Dear Marta,

Interband tunnelling in a uniform field can be computed in position space, where the electron decays through the gap with a complex wavenumber, or in wavenumber space, where the field sweeps the electron past a complex point at which the two bands join. The two exponents are the same area in the plane of energy and imaginary wavenumber. I derive both from one equation, prove their equality, and evaluate them for the Franz dispersion of a gate oxide and for parabolic bands.

\textbf{Premises and conventions.} The elementary charge is $e>0$, the electron has charge $-e$, and a uniform electric field of magnitude $F$ points along $-x$. The force on the electron is then $+eF$ along $x$, and its potential energy is $-eFx$. The wavenumber transverse to the field is zero.

Two bands are described by a $2\times2$ matrix $H(k)$, polynomial in $k$ and real symmetric for real $k$. Its eigenvalues $E_v(k)<E_c(k)$ are even in $k$, with $E_v(0)=0$ and $E_c(0)=E_g$. Near $k=0$ they are parabolic with finite positive edge masses:
\begin{equation}
E_c\simeq E_g+\frac{\hbar^2k^2}{2m_c},\qquad
E_v\simeq-\frac{\hbar^2k^2}{2m_v},\qquad
\frac1{m_r}=\frac1{m_c}+\frac1{m_v}.
\label{edges}
\end{equation}
The last relation defines the reduced mass $m_r$.

On the imaginary axis, $k=i\kappa$, both energies are real for $0\le\kappa\le q$. There $E_v(i\kappa)$ rises and $E_c(i\kappa)$ falls strictly with $\kappa$, until they meet at $\kappa=q$ at the energy $E_b$. The point $iq$ is a square-root branch point of the energy. For each real energy $\varepsilon$ the equation $\det[H(k)-\varepsilon]=0$ has two roots $\pm k$; they are real outside the gap and equal $\pm i\kappa(\varepsilon)$ inside it.

$P$ is the probability of passing from the valence to the conduction band in one traversal of the gap. I write $\ln P\simeq -W/(eF)$ when $-eF\ln P$ tends to $W$ as $F\to0$ with the bands held fixed. Factors in $P$ that are powers of $F$ do not alter $W$, because $F\ln F\to0$.

\textbf{Position space.} A shift of the origin of $x$ sets the total energy to zero, so that the envelope $\psi$ obeys
\begin{equation}
\left[H\!\left(-i\frac{d}{dx}\right)-eFx\right]\psi=0 .
\label{envelope}
\end{equation}
The variable $\varepsilon=eFx$ is the energy measured from the local valence edge, and $-i\,d/dx=-ieF\,d/d\varepsilon$. The product $eF$ therefore multiplies each derivative and serves as the small parameter. Take the ansatz
\begin{equation}
\psi=\exp\!\left(\frac{i}{eF}\int^{\varepsilon}k(\varepsilon')\,d\varepsilon'\right)
\left[u_0(\varepsilon)+eF\,u_1(\varepsilon)+\dots\right].
\label{ansatz}
\end{equation}
When $-ieF\,d/d\varepsilon$ acts on the exponential times $u$, it gives the same exponential times $(k-ieF\,d/d\varepsilon)u$. The terms of order zero in $eF$ are then
\begin{equation}
H(k)\,u_0=\varepsilon\,u_0 .
\label{local}
\end{equation}
So $k(\varepsilon)$ is the wavenumber of the field-free crystal at the local energy. For $0<\varepsilon<E_g$ it is $\pm i\kappa(\varepsilon)$, and the two solutions grow or decay exponentially.

The waves must be joined at the band edges. By (\ref{edges}), the equation near the conduction edge is $-(\hbar^2/2m_c)\psi''=(\varepsilon-E_g)\psi$, and near the valence edge it is $(\hbar^2/2m_v)\psi''=\varepsilon\psi$. Both are Airy equations. Beyond the conduction edge I require an outgoing wave alone. The Airy connection formulas give this wave a component in the gap that grows away from the conduction edge towards the valence edge. Across the gap that component grows by
\begin{equation}
\exp\!\left(\frac1{eF}\int_0^{E_g}\kappa(\varepsilon)\,d\varepsilon\right).
\label{growth}
\end{equation}
Seen from the valence edge it decays into the gap, so it joins there to an incident and a reflected wave of equal leading amplitude. The incident amplitude thus exceeds the transmitted one by the factor (\ref{growth}), up to powers of $F$. Squaring the inverse ratio gives
\begin{equation}
\ln P\simeq-\frac{2}{eF}\int_0^{E_g}\kappa(\varepsilon)\,d\varepsilon .
\label{wkb}
\end{equation}

\textbf{Wavenumber space.} Now write $\psi(x)=\int\phi(k)e^{ikx}\,dk$. Integration by parts, with $\phi$ taken to vanish at the ends as for a wave packet, turns multiplication by $x$ into $i\,d/dk$. Equation (\ref{envelope}) becomes
\begin{equation}
ieF\,\frac{d\phi}{dk}=H(k)\,\phi .
\label{kspace}
\end{equation}
With $\hbar k=eFt$ this is the time-dependent Schr\"odinger equation of a two-level system whose wavenumber is swept at the rate $eF/\hbar$. In that form it also describes a normalised two-level state for which no decay at the ends is required.

A small $F$ means a slow sweep, and the adiabatic solutions are
\begin{equation}
\phi_n=w_n(k)\exp\!\left(-\frac{i}{eF}\int_0^kE_n(k')\,dk'\right),
\qquad n=v,c ,
\label{adiabatic}
\end{equation}
with real normalised eigenvectors $w_n$. Since $w_n^{T}w_n=1$ implies $w_n^{T}w_n'=0$, no further phase appears.

The transition between them follows from the Dykhne--Davis--Pechukas theorem. I assume its conditions:
\begin{itemize}
\item $H$ is analytic in a region that contains the real axis and $iq$, and the gap stays open along the real axis and at its ends.
\item The coupling between the adiabatic states falls off integrably at both ends.
\item A line of constant $\mathrm{Im}\int(E_c-E_v)\,dk$ passes through $iq$ and runs through the region from one end to the other, with no other degeneracy between it and the real axis.
\end{itemize}
The theorem then allows the valence solution to be continued around $iq$, where $E_v$ turns into $E_c$. The exponent collects $E_v$ on the way from $0$ to $iq$ and $E_c$ on the way back, so the transition amplitude has the exponential factor
\begin{equation}
\exp\!\left\{-\frac{i}{eF}\left[\int_0^{iq}E_v\,dk+\int_{iq}^{0}E_c\,dk\right]\right\}
=\exp\!\left\{\frac{i}{eF}\int_0^{iq}(E_c-E_v)\,dk\right\}.
\label{continuation}
\end{equation}
On the imaginary axis $dk=i\,d\kappa$, and the prefactor becomes $i\cdot i=-1$. The squared modulus yields
\begin{equation}
\ln P\simeq-\frac{2}{eF}\int_0^{q}\left[E_c(i\kappa)-E_v(i\kappa)\right]d\kappa .
\label{branch}
\end{equation}

\textbf{Why the exponents agree.} Let $\Delta(\kappa)=E_c(i\kappa)-E_v(i\kappa)$. As $\varepsilon$ rises from $0$ to $E_b$, the function $\kappa(\varepsilon)$ follows the valence branch from $0$ to $q$. As $\varepsilon$ rises further to $E_g$, it follows the conduction branch from $q$ back to $0$. With $\kappa$ as the variable on each part,
\begin{equation}
\int_0^{E_g}\kappa\,d\varepsilon
=\int_0^q\kappa\,\frac{dE_v(i\kappa)}{d\kappa}\,d\kappa
+\int_q^0\kappa\,\frac{dE_c(i\kappa)}{d\kappa}\,d\kappa
=-\int_0^q\kappa\,\frac{d\Delta}{d\kappa}\,d\kappa .
\label{split}
\end{equation}
At $\kappa=q$ the derivative diverges as $(q-\kappa)^{-1/2}$, which is integrable. Integration by parts gives
\begin{equation}
\int_0^{E_g}\kappa\,d\varepsilon
=-\Big[\kappa\,\Delta\Big]_0^q+\int_0^q\Delta\,d\kappa
=\int_0^q\Delta(\kappa)\,d\kappa .
\label{area}
\end{equation}
The boundary term vanishes at the lower end because $\kappa=0$, and at the upper end because the bands join there. Hence (\ref{wkb}) and (\ref{branch}) are equal. Geometrically, the first cuts the area under $\kappa(\varepsilon)$ into vertical strips and the second into horizontal ones. The proof does not require $m_c=m_v$.

\textbf{The Franz dispersion.} Choose
\begin{equation}
H(k)=\left(\begin{array}{cc}E_g&\hbar vk\\ \hbar vk&0\end{array}\right),
\qquad v=\sqrt{\frac{E_g}{2m}} .
\label{matrix}
\end{equation}
Its characteristic equation is $\varepsilon(\varepsilon-E_g)=E_g\hbar^2k^2/(2m)$. Inside the gap, $k=i\kappa$ turns this into
\begin{equation}
\frac{\hbar^2\kappa^2}{2m}=\varepsilon\left(1-\frac{\varepsilon}{E_g}\right),
\label{franz}
\end{equation}
which is the Franz dispersion, an ellipse in $\varepsilon$ and $\kappa$. Solving for the energy gives
\begin{equation}
E_{c,v}(k)=\frac{E_g}{2}\pm\sqrt{\frac{E_g^2}{4}+\frac{E_g\hbar^2k^2}{2m}} .
\label{bands}
\end{equation}
Expansion about $k=0$ shows that both edge masses equal $m$, so $m_r=m/2$.

For the position-space integral put $\varepsilon=(E_g/2)(1-\cos\theta)$. Then $\varepsilon(E_g-\varepsilon)=(E_g^2/4)\sin^2\theta$ and $d\varepsilon=(E_g/2)\sin\theta\,d\theta$, so that
\begin{equation}
\int_0^{E_g}\kappa\,d\varepsilon
=\frac{1}{\hbar}\sqrt{\frac{2m}{E_g}}\;\frac{E_g^2}{4}\int_0^{\pi}\sin^2\theta\,d\theta
=\frac{\pi\sqrt{2m}\,E_g^{3/2}}{8\hbar}
=\frac{\pi\,m_r^{1/2}E_g^{3/2}}{4\hbar} .
\label{franzenergy}
\end{equation}

For the wavenumber-space integral, (\ref{bands}) at $k=i\kappa$ gives
\begin{equation}
\Delta(\kappa)=E_g\sqrt{1-\frac{\kappa^2}{q^2}},\qquad
q=\frac{\sqrt{m_rE_g}}{\hbar} .
\label{franzgap}
\end{equation}
The integral is a quarter of an ellipse with semi-axes $E_g$ and $q$. It equals $\pi E_gq/4$, in agreement with (\ref{franzenergy}). Either route gives
\begin{equation}
\ln P\simeq-\frac{\pi\,m_r^{1/2}E_g^{3/2}}{2\hbar eF}.
\label{franzresult}
\end{equation}

The Landau--Zener theorem tests this without the level-line condition. Rotating the basis by the orthogonal matrix with rows $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$ changes (\ref{matrix}) into
\begin{equation}
\frac{E_g}{2}+\left(\begin{array}{cc}\hbar vk&E_g/2\\ E_g/2&-\hbar vk\end{array}\right).
\label{rotated}
\end{equation}
With $\hbar k=eFt$, the diagonal energies separate at the rate $2veF$, and their coupling is $E_g/2$. For a sweep over all times the theorem gives the probability of staying on one diagonal level, which is the passage from the lower to the upper band:
\begin{equation}
P=\exp\!\left[-\frac{2\pi(E_g/2)^2}{\hbar\,(2veF)}\right]
=\exp\!\left[-\frac{\pi E_g^2}{4\hbar veF}\right].
\label{lz}
\end{equation}
Inserting $v=\frac12\sqrt{E_g/m_r}$ reproduces (\ref{franzresult}), factor included.

\textbf{Parabolic bands.} Suppose instead that the edge expansions (\ref{edges}) are continued into the gap until they meet, and that the electron changes from one to the other at the meeting point. This change is a premise of the parabolic model: its two curves cross there without forming a square-root branch point. The area identity (\ref{area}) still holds, since its proof needs continuous branches with an integrable slope that meet at one $\kappa$. Now
\begin{equation}
\Delta(\kappa)=E_g-\frac{\hbar^2\kappa^2}{2m_r},\qquad
q_p=\frac{\sqrt{2m_rE_g}}{\hbar},\qquad
\int_0^{q_p}\Delta\,d\kappa=\frac23E_gq_p ,
\label{parabolicgap}
\end{equation}
where $q_p$ is the meeting point. Multiplication by $-2/(eF)$ gives
\begin{equation}
\ln P\simeq-\frac{4(2m_r)^{1/2}E_g^{3/2}}{3\hbar eF}.
\label{parabolicresult}
\end{equation}
For a flat valence band, $m_v\to\infty$, the mass $m_r$ becomes $m_c$. The formula is then that of a single parabolic band carried across the whole gap. The mass in (\ref{parabolicresult}) is therefore the conduction mass in the one-band model and the reduced mass in the two-band model.

At equal $m_r$ and $E_g$, dividing (\ref{franzresult}) by (\ref{parabolicresult}) gives
\begin{equation}
\frac{\ln P_{\mathrm{Franz}}}{\ln P_{\mathrm{par}}}=\frac{3\pi}{8\sqrt2},
\label{ratio}
\end{equation}
which is 0.833. The Franz exponent is the smaller one, so the Franz model tunnels more readily. This matters when you extract a mass from the slope of $\ln P$ against $1/F$. Both exponents grow as $m_r^{1/2}$, so at a given gap the same slope yields a Franz reduced mass larger than the parabolic one by the factor $(8\sqrt2/3\pi)^2$, or 1.44.

\textbf{A gate oxide in numbers.} Take a model gate oxide standing in for SiO$_2$, with an assumed gap of 9 eV and an assumed mass $m$ of 0.5 free-electron masses at both band edges. The reduced mass is then 0.250 free-electron masses. The layer is 10 nm thick, carries no charge, and drops 12 V, so the field is 1.20 V/nm. The two turning points lie $E_g/(eF)$, or 7.50 nm, apart. This is less than the thickness, so the whole tunnelling path fits inside the layer, and I assign to it the exponent of the uniform-field problem.

The branch point (\ref{franzgap}) lies at $q$ equal to 5.43 nm$^{-1}$. Equation (\ref{franzresult}) gives a value of 64.0 for $-\ln P$, which is 27.8 for $-\log_{10}P$. Crossing parabolas with the same edge masses give 76.8 for $-\ln P$ by (\ref{parabolicresult}). In this model oxide, replacing the Franz ellipse by parabolas therefore lowers the leading-exponent estimate of the tunnelling probability by 5.6 powers of ten.

The plot below shows this estimate of $\log_{10}P$ against the field for both models, with the gap held at 9 eV and both edge masses at 0.5 free-electron masses. The Franz curve lies above the parabolic one throughout, and the distance between them shrinks as the field rises, because both exponents vary as $1/F$.

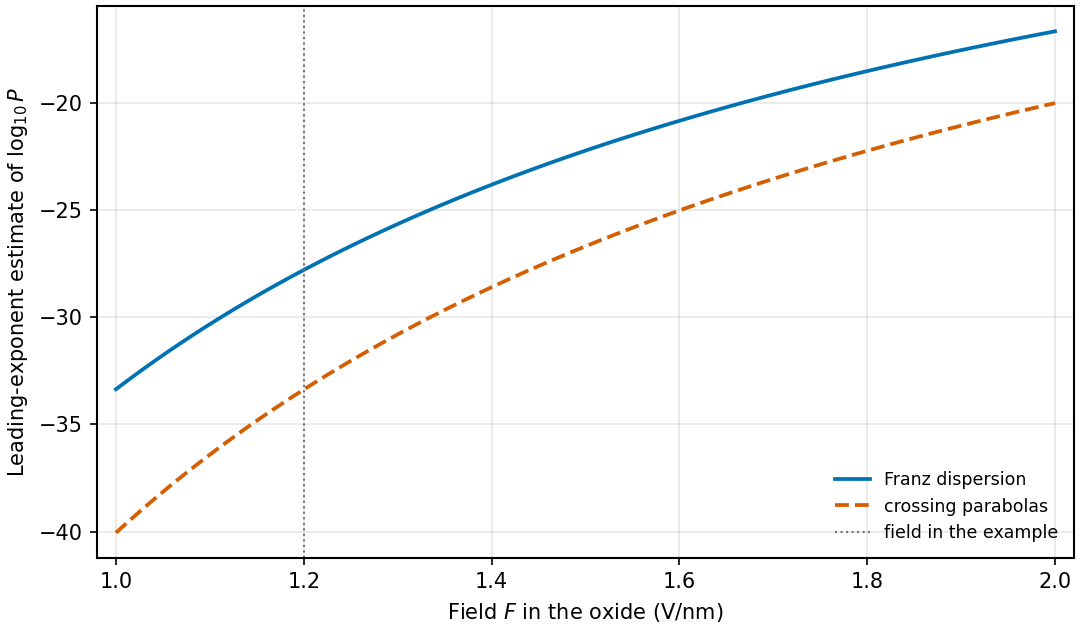

Yours,

Henrik